Slowing-down age and the spatial spread of cascade electrons

An electron that starts with kinetic energy E₀ and is scattered while it slows down reaches a lower energy E₁ at a random position. We show that, in the continuous-slowing-down and diffusion limits, the probability density of this position is a Gaussian. Its width is fixed by one quantity with the dimension of area, the slowing-down age, which is an integral over energy of the transport mean free path divided by the stopping power.

1. Premises and conventions

The position of the electron is the vector r, with Cartesian components x, y, z and r² = r·r. Its direction of motion is the unit vector Ω, its kinetic energy is E, and the path length it has travelled is s. The symbol ∫[a,b] denotes an integral from a to b, and ∫ dΩ an integral over all directions, of total solid angle 4π. Angle brackets denote an average over electron histories at a fixed path length.

Premise 1 (medium). The medium is unbounded, homogeneous, isotropic, free of macroscopic fields and unchanged by the irradiation. The electron is a classical particle that moves in straight lines between deflections. It does not interact with other electrons of the cascade, and it is neither trapped nor absorbed between E₀ and E₁.

Premise 2 (continuous slowing down). The energy falls along the path at a definite rate,

dE/ds = −S(E),   (1)

where the stopping power S, an energy per unit length, is positive and smooth between E₁ and E₀.

This premise is a limit of discrete losses. Let losses of size between W and W + dW occur independently at the rate ν(E,W) dW per unit path, with W ≤ W_max. Over a short path δs the mean loss is δs ∫ W ν dW = S δs. The variance of the loss is δs ∫ W² ν dW, which is at most W_max S δs because W² ≤ W_max W. If W_max tends to zero at fixed S, the variance vanishes and (1) results.

Premise 3 (deflections). Deflections are independent events that occur with probability ds/λ(E) in a path element ds. An electron moving along Ω′ is sent into the solid angle dΩ about Ω with probability p(Ω·Ω′,E) dΩ. The function p is positive and normalised to one, and both λ and p vary smoothly with E. A deflection leaves the energy unchanged, since all loss is carried by S.

Premise 4 (source). The electron starts at r = 0 with energy E₀ and with a direction distributed uniformly over the sphere.

Premise 5 (diffusion limit). The mean free path λ is scaled to zero at fixed S and p, so that the number of deflections between E₀ and E₁ grows without bound. The distribution is taken to have an expansion in the scaling parameter, which is defined in Section 4, and the diffusion limit is the leading term of that expansion.

2. The transport equation in path length

By (1), an electron that has been degraded to the energy E has travelled the path length

s(E) = ∫[E,E₀] dE′/S(E′).   (2)

Since S is positive, s increases strictly as E falls, and the relation can be inverted. Energy is therefore not an independent random variable: every electron reaches E₁ once, after the same path s₁ = s(E₁). The functions λ and p can be regarded as known functions of s, and the position at energy E₁ is the position at path length s₁.

Let f(r,Ω,s) be the probability density of position and direction at path length s. In a step ds an electron moves from r to r + Ω ds. With probability ds/λ it is deflected out of its direction, and electrons of other directions Ω′ are deflected into Ω with the weight p. Balancing these changes to first order in ds gives

∂f/∂s + Ω·∇f = Cf,   (3)

where the collision operator C acts on a function h of direction as

(Ch)(Ω) = (1/λ) [ ∫ p(Ω·Ω′) h(Ω′) dΩ′ − h(Ω) ].   (4)

The energy argument of λ and p is suppressed. Premise 4 supplies the initial condition f(r,Ω,0) = δ(r)/4π, with δ(r) the three-dimensional delta function. The quantity we seek is the density of position regardless of direction,

n(r,s) = ∫ f dΩ,

evaluated at s = s₁.

3. Three properties of the collision operator

First, C conserves probability. The kernel p is unchanged when Ω and Ω′ are exchanged, so C is symmetric: ∫ h₁ Ch₂ dΩ = ∫ h₂ Ch₁ dΩ for any two functions of direction. The normalisation of p makes C vanish on a constant. Taking h₁ = 1 gives, for any h,

∫ Ch dΩ = 0.   (5)

Second, C vanishes on no function other than a constant. Expanding the square below, and using the normalisation of p in the two squared terms, shows that

∫ h Ch dΩ = −(1/2λ) ∫∫ p(Ω·Ω′) [h(Ω) − h(Ω′)]² dΩ dΩ′.   (6)

If Ch = 0, the left side is zero. Because p is positive, the right side is then zero if and only if h(Ω) = h(Ω′) for all pairs of directions, that is, if h is isotropic.

Third, C damps a function linear in Ω at a definite rate. Consider the vector ∫ p(Ω·Ω′) Ω′ dΩ′. The kernel is symmetric under rotation about Ω, so the components of Ω′ perpendicular to Ω integrate to zero. The parallel component is μ = Ω·Ω′, and the vector equals gΩ, where

g = 2π ∫[−1,1] μ p(μ) dμ

is the mean cosine of the deflection angle. Since p is a positive density, g < 1. For any vector a that does not depend on direction, (4) now gives

C(a·Ω) = −(a·Ω)/λ_tr,   λ_tr = λ/(1 − g).   (7)

This defines the transport mean free path λ_tr.

Its meaning follows from (3). Multiply that equation by Ω, integrate over position and direction, and use the symmetry of C together with (7). The result is d⟨Ω⟩/ds = −⟨Ω⟩/λ_tr. An electron launched in a given direction thus retains, on average, the fraction exp(−N) of that direction at energy E₁, where

N = ∫[0,s₁] ds/λ_tr = ∫[E₁,E₀] dE/(S λ_tr)   (8)

is the number of transport mean free paths in the track. Under Premise 5, N tends to infinity.

We also need two angular integrals,

∫ Ω_i dΩ = 0,   ∫ Ω_i Ω_j dΩ = (4π/3) δ_ij.   (9)

The first vanishes because the integrand is odd. The second is an isotropic tensor and hence a multiple of the Kronecker symbol δ_ij, and its trace is ∫ dΩ = 4π.

4. The diffusion limit

Replace λ by ε²λ and let ε tend to zero, with S and p, and therefore s₁, held fixed. The track then consists of a number of segments proportional to 1/ε², each with a length proportional to ε². A random walk of this kind has a mean square displacement proportional to (1/ε²)(ε²)² = ε², as Section 6 confirms. We accordingly set r = ερ and write F(ρ,Ω,s) = ε³f for the density in the scaled position ρ. With ∇′ the gradient with respect to ρ, equation (3) multiplied by ε² becomes

ε² ∂F/∂s + ε Ω·∇′F = CF.   (10)

Insert F = F₀ + εF₁ + ε²F₂ + … and equate the coefficients of the first three powers of ε:

CF₀ = 0,   (11a)

CF₁ = Ω·∇′F₀,   (11b)

CF₂ = ∂F₀/∂s + Ω·∇′F₁.   (11c)

By the second property of C, equation (11a) makes F₀ isotropic. We write F₀ = n₀(ρ,s)/4π. The source of Premise 4 is itself isotropic, so F₀ can satisfy the initial condition, with n₀(ρ,0) = δ(ρ).

The right side of (11b) is then Ω·∇′n₀/4π, which is linear in Ω. Equation (7) inverts C on such a function and gives

F₁ = −(λ_tr/4π) Ω·∇′n₀ + b(ρ,s).   (12)

The added term b is isotropic, because the difference of two solutions of (11b) is annihilated by C.

Now integrate (11c) over directions. The left side vanishes by (5). The first term on the right gives ∂n₀/∂s. In the second term b drops out by the first integral of (9). The remaining part of F₁ is evaluated with the second integral of (9), and λ_tr can be taken outside the gradient because it depends on s and not on position:

∫ Ω·∇′F₁ dΩ = −(λ_tr/4π)(4π/3) ∇′²n₀ = −(λ_tr/3) ∇′²n₀.

Hence ∂n₀/∂s = (λ_tr/3) ∇′²n₀. On returning to the unscaled position we have ∇′² = ε²∇², and ε²λ_tr is the actual transport mean free path of the scaled medium. Calling that length λ_tr again removes ε from the equation and leaves

∂n/∂s = (λ_tr/3) ∇²n,   n(r,0) = δ(r).   (13)

The factor 1/3 is the mean square of one component of an isotropically distributed unit vector. The deflection law enters (13) through λ_tr alone, so two laws with the same λ/(1 − g) have the same diffusion limit.

5. The age and the Gaussian density

The coefficient in (13) changes along the track. It can be absorbed into a new independent variable τ, defined by dτ = (λ_tr/3) ds with τ = 0 at the source. By (1), ds = −dE/S, and the minus sign reverses the limits of integration:

τ(E₀,E₁) = (1/3) ∫[0,s₁] λ_tr ds = (1/3) ∫[E₁,E₀] λ_tr(E)/S(E) dE.   (14)

This is the slowing-down age, or Fermi age. It is an area, and it increases strictly as E₁ falls. If v is the speed, the time element is dt = ds/v, and (13) is a diffusion equation in time with the coefficient D = vλ_tr/3. The age is therefore also ∫ D dt. The speed cancels in this product, so no relation between speed and energy is needed.

Dividing (13) by λ_tr/3 gives the age equation

∂n/∂τ = ∇²n,   n = δ(r) at τ = 0.   (15)

To solve it, define the Fourier transform ñ(k,τ) = ∫ n exp(−ik·r) d³r. The Laplacian becomes multiplication by −k², so ∂ñ/∂τ = −k²ñ, and the initial condition is ñ = 1. It follows that

ñ(k,τ) = exp(−k²τ).   (16)

The inverse transform is a product of three like integrals, one for each axis. In the integral for x, with wave number k_x, we complete the square:

−τk_x² + ik_x x = −τ(k_x − ix/2τ)² − x²/4τ.

The integrand is an entire function that decays along lines parallel to the real axis, so the path of integration may be shifted by ix/2τ. The Gaussian integral that remains equals √(π/τ), and

(1/2π) ∫[−∞,∞] exp(−τk_x² + ik_x x) dk_x = (4πτ)^(−1/2) exp(−x²/4τ).

Multiplying the three factors gives the density, which we denote by G:

n = G(r,τ) = (4πτ)^(−3/2) exp(−r²/4τ).   (17)

Its moments can be read from (16). For k along the x axis, ñ is the average of exp(−ikx), whose expansion is 1 − k²⟨x²⟩/2 + k⁴⟨x⁴⟩/24 − …, the odd moments being zero by symmetry. Comparison with exp(−k²τ) = 1 − k²τ + k⁴τ²/2 − … shows that G is normalised and that

⟨x²⟩ = 2τ,   ⟨x⁴⟩ = 12τ².   (18)

Writing σ² = 2τ for the variance along one axis, we have the result. Under Premises 1 to 5, an electron degraded from E₀ to E₁ has the density

n(r) = (2πσ²)^(−3/2) exp(−r²/2σ²),

σ² = (2/3) ∫[E₁,E₀] λ_tr(E)/S(E) dE.   (19)

The three Cartesian displacements are independent and have the same variance. The mean square distance from a line through the source is therefore 2σ² = 4τ, and the mean square distance from the source is 3σ² = 6τ.

6. The second moment at finite mean free path

The second moment can also be obtained from (3) without Premise 5. This checks the coefficient in (19) and measures the effect of the diffusion limit on the variance.

Define m(s) = ⟨r·Ω⟩. Multiply (3) by r² and integrate over position and direction. The collision term vanishes by (5). The streaming term is integrated by parts, with no boundary contribution because f is zero at distances greater than s. Since Ω·∇r² = 2r·Ω, we obtain the first of the equations

d⟨r²⟩/ds = 2m,   dm/ds = 1 − m/λ_tr.   (20)

The second follows in the same way on multiplying (3) by r·Ω. Here the streaming term gives Ω·∇(r·Ω) = 1, and the collision term gives −m/λ_tr by the symmetry of C and (7).

Both ⟨r²⟩ and m vanish at s = 0. Solving the second equation with an integrating factor and inserting the solution in the first gives

m(s) = ∫[0,s] exp(−∫[s′,s] ds″/λ_tr) ds′,   ⟨r²⟩ = 2 ∫[0,s₁] m ds.   (21)

The source and the medium are isotropic, so ⟨x²⟩ = ⟨r²⟩/3 at any mean free path.

To compare (21) with (19), rewrite the second equation of (20) as m = λ_tr − λ_tr dm/ds and integrate over the track. By (14) the first term contributes 6τ to ⟨r²⟩. Integrating the second term by parts yields

6τ − ⟨r²⟩ = 2λ₁ m(s₁) − 2 ∫[0,s₁] m (dλ_tr/ds) ds,   (22)

where λ₁ = λ_tr(E₁). Likewise we write λ₀ = λ_tr(E₀).

Suppose now that λ_tr does not increase along the track, so that λ_tr ≤ λ₀ and dλ_tr/ds ≤ 0. The exponential in (21) is then at most exp[−(s − s′)/λ₀], which implies 0 < m < λ₀ for s > 0. The right side of (22) is consequently positive and less than 2λ₁λ₀ + 2λ₀(λ₀ − λ₁) = 2λ₀². Division by 3 gives

0 < σ² − ⟨x²⟩ < (2/3) λ₀².   (23)

Under this condition the Gaussian variance exceeds the transport variance, and the difference as a fraction of σ² is less than λ₀²/3τ. In the scaling of Section 4, λ₀² is proportional to ε⁴ and τ to ε². The fraction therefore vanishes as ε², and ⟨x²⟩/σ² tends to one.

For a constant λ_tr the integrals in (21) are elementary, with N = s₁/λ_tr:

⟨r²⟩ = 2λ_tr² [N − 1 + exp(−N)].   (24)

For small N this tends to s₁², the value for straight flight. For large N it approaches 6τ − 2λ_tr², so the constant in the bound (23) cannot be lowered.

7. Many electrons and patterned sources

We represent a cascade by a prescribed distribution of births. Each electron starts isotropically, with an energy E′ between E₁ and E₀, and then obeys Premises 1, 2, 3 and 5. Let Q(r′,E′) be the number of births per unit volume and unit energy. Because (3) is linear and the medium is homogeneous, the number of electrons per unit volume that pass through the energy E₁ at r is the superposition

q(r) = ∫[E₁,E₀] dE′ ∫ d³r′ Q(r′,E′) G(r − r′, τ(E′,E₁)).   (25)

Two consequences follow. First, let all electrons be born at the origin with a spread of energies, and let τ_av and (τ²)_av be the means of τ and τ² over the birth spectrum. By (18), the second moment of the normalised density q along one axis is 2τ_av and the fourth is 12(τ²)_av. The fourth moment divided by the square of the second is then 3(τ²)_av/(τ_av)². This exceeds the Gaussian value 3 whenever the ages differ. The Gaussian (19) thus belongs to a single starting energy, and a spectrum of starting energies gives a mixture of Gaussians.

Second, let all electrons be born at E₀ with a density proportional to 1 + A cos(2πx/L), a pattern of pitch L and modulation A. Equation (25) is a convolution, so each Fourier component of the source is multiplied by (16). The constant term is unchanged, and the modulation at energy E₁ is MA, with

M = exp(−4π²τ/L²) = exp(−2π²σ²/L²).   (26)

8. Numerical illustration

Consider an electron degraded from E₀ = 80 eV to E₁ = 10 eV in poly(4-hydroxystyrene). We represent the polymer by an unbounded model medium that obeys Premises 1 to 3, with the assumed power laws

λ_tr(E) = λ₀ (E/E₀)^(1/2),   S(E) = S₀ (E/E₀)^(3/2),   (27)

and the assumed values λ₀ = 1 nm and S₀ = 25 eV/nm. The exponents and the two values are parameters of the model. The results below are therefore the model's and are not measured properties of the polymer.

Introduce the length ℓ = E₀/S₀ = 3.20 nm and the ratio κ = ℓ/λ₀ = 3.20. The integrals (2) and (8) give

s₁ = 2ℓ [√(E₀/E₁) − 1],   N = κ (E₀/E₁ − 1).   (28)

The integrand of the age is λ_tr/S = λ₀ℓ/E, so (14) and (19) give

τ = (λ₀ℓ/3) ln(E₀/E₁),   σ² = (2λ₀ℓ/3) ln(E₀/E₁).   (29)

The table evaluates (27) to (29) after each halving of the energy.

E (eV) | λ_tr (nm) | S (eV/nm) | path (nm) | N | τ (nm²) | σ (nm)
40 | 0.707 | 8.84 | 2.65 | 3.20 | 0.739 | 1.22
20 | 0.500 | 3.12 | 6.40 | 9.60 | 1.48 | 1.72
10 | 0.354 | 1.10 | 11.7 | 22.4 | 2.22 | 2.11

At 10 eV the age is 2.22 nm², the one-axis variance is σ² = 4.44 nm², and σ = 2.11 nm. The root-mean-square distance from the source is √3 σ = 3.65 nm, reached after a path of 11.7 nm. By (29), each halving of the energy adds the same age. The last halving therefore supplies 1/3 of the variance while accounting for 1/7 of the energy lost. For a birth pattern of pitch L = 32 nm, equation (26) gives M = 0.918.

The model's λ_tr decreases along the track, so (23) applies and limits the difference σ² − ⟨x²⟩ to less than 0.667 nm². To find the difference itself, put η = √(E₀/E) = 1 + s/2ℓ, with final value η₁ = √(E₀/E₁). Then λ_tr = λ₀/η and ds = 2ℓ dη, and the integral of ds/λ_tr from η′ to η is κ(η² − η′²). Equation (21) becomes

⟨r²⟩ = 8ℓ² ∫[1,η₁] dη ∫[1,η] dη′ exp[−κ(η² − η′²)].

Substitute u = η − η′, so that the exponent is −κu(2η′ + u). At fixed u the variable η′ runs from 1 to η₁ − u, and its integral is elementary. Dividing by 3 and using ℓ/κ = λ₀ leaves

⟨x²⟩ = (4λ₀ℓ/3) ∫[0,η₁−1] (exp[−κu(2 + u)] − exp[−κu(2η₁ − u)]) du/u.   (30)

For large κ the terms in u² drop out of the exponents, and the integral tends to the Frullani integral with value ln η₁, which recovers (29). At κ = 3.20, numerical integration of (30) gives ⟨x²⟩ = 4.11 nm². This lies below σ² by 0.32 nm², or 7.3 % of σ², within the bound (23). With continuous slowing down assumed in both cases, the model's one-axis spread at 10 eV is 2.03 nm from the transport equation and 2.11 nm from the age formula (19).

The plot below shows σ² from (29) and ⟨x²⟩ from (30) against the final energy E₁, at fixed E₀ = 80 eV, λ₀ = 1 nm and S₀ = 25 eV/nm. Both start from zero at E₀ and grow as the electron slows down, from right to left, and ⟨x²⟩ stays between σ² and the lower bound σ² − 2λ₀²/3 given by (23). The difference is a large part of σ² near E₀, where the track contains few transport mean free paths, but only 7.3 % of it at the marked energy of 10 eV.

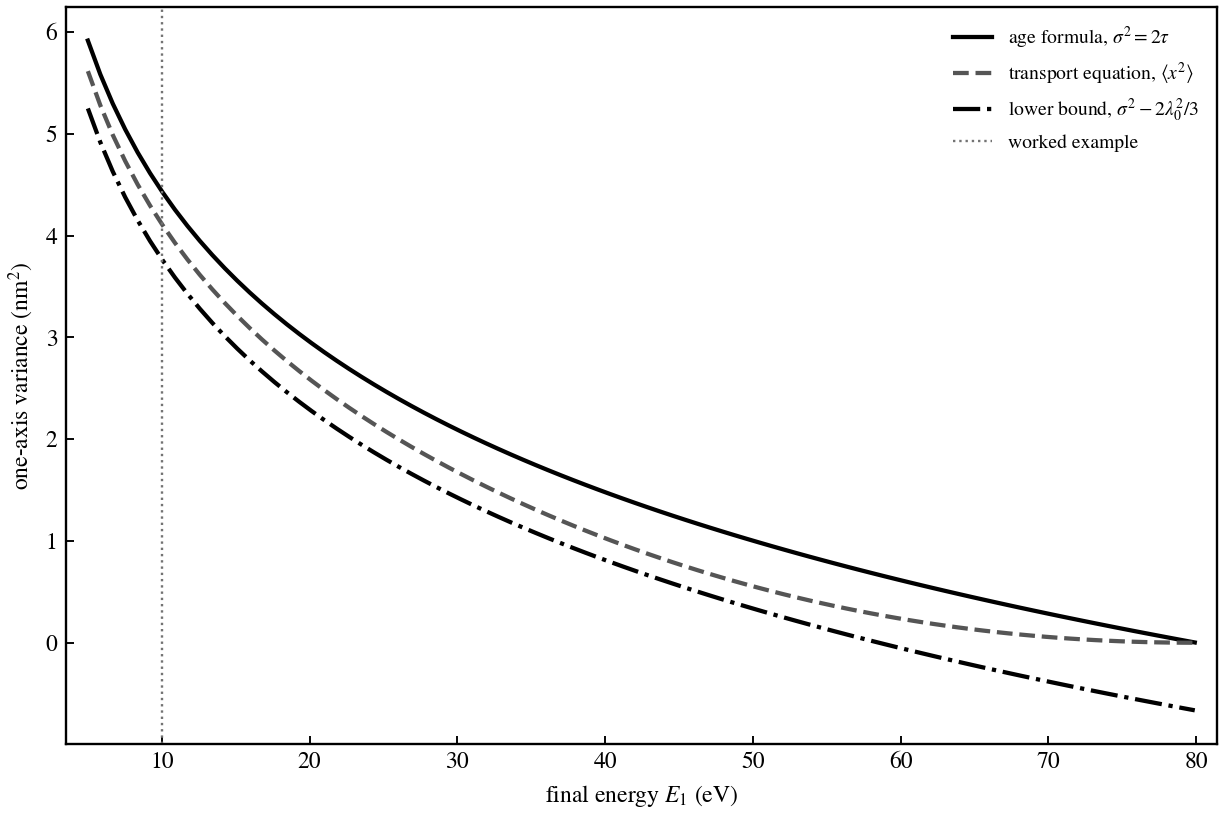

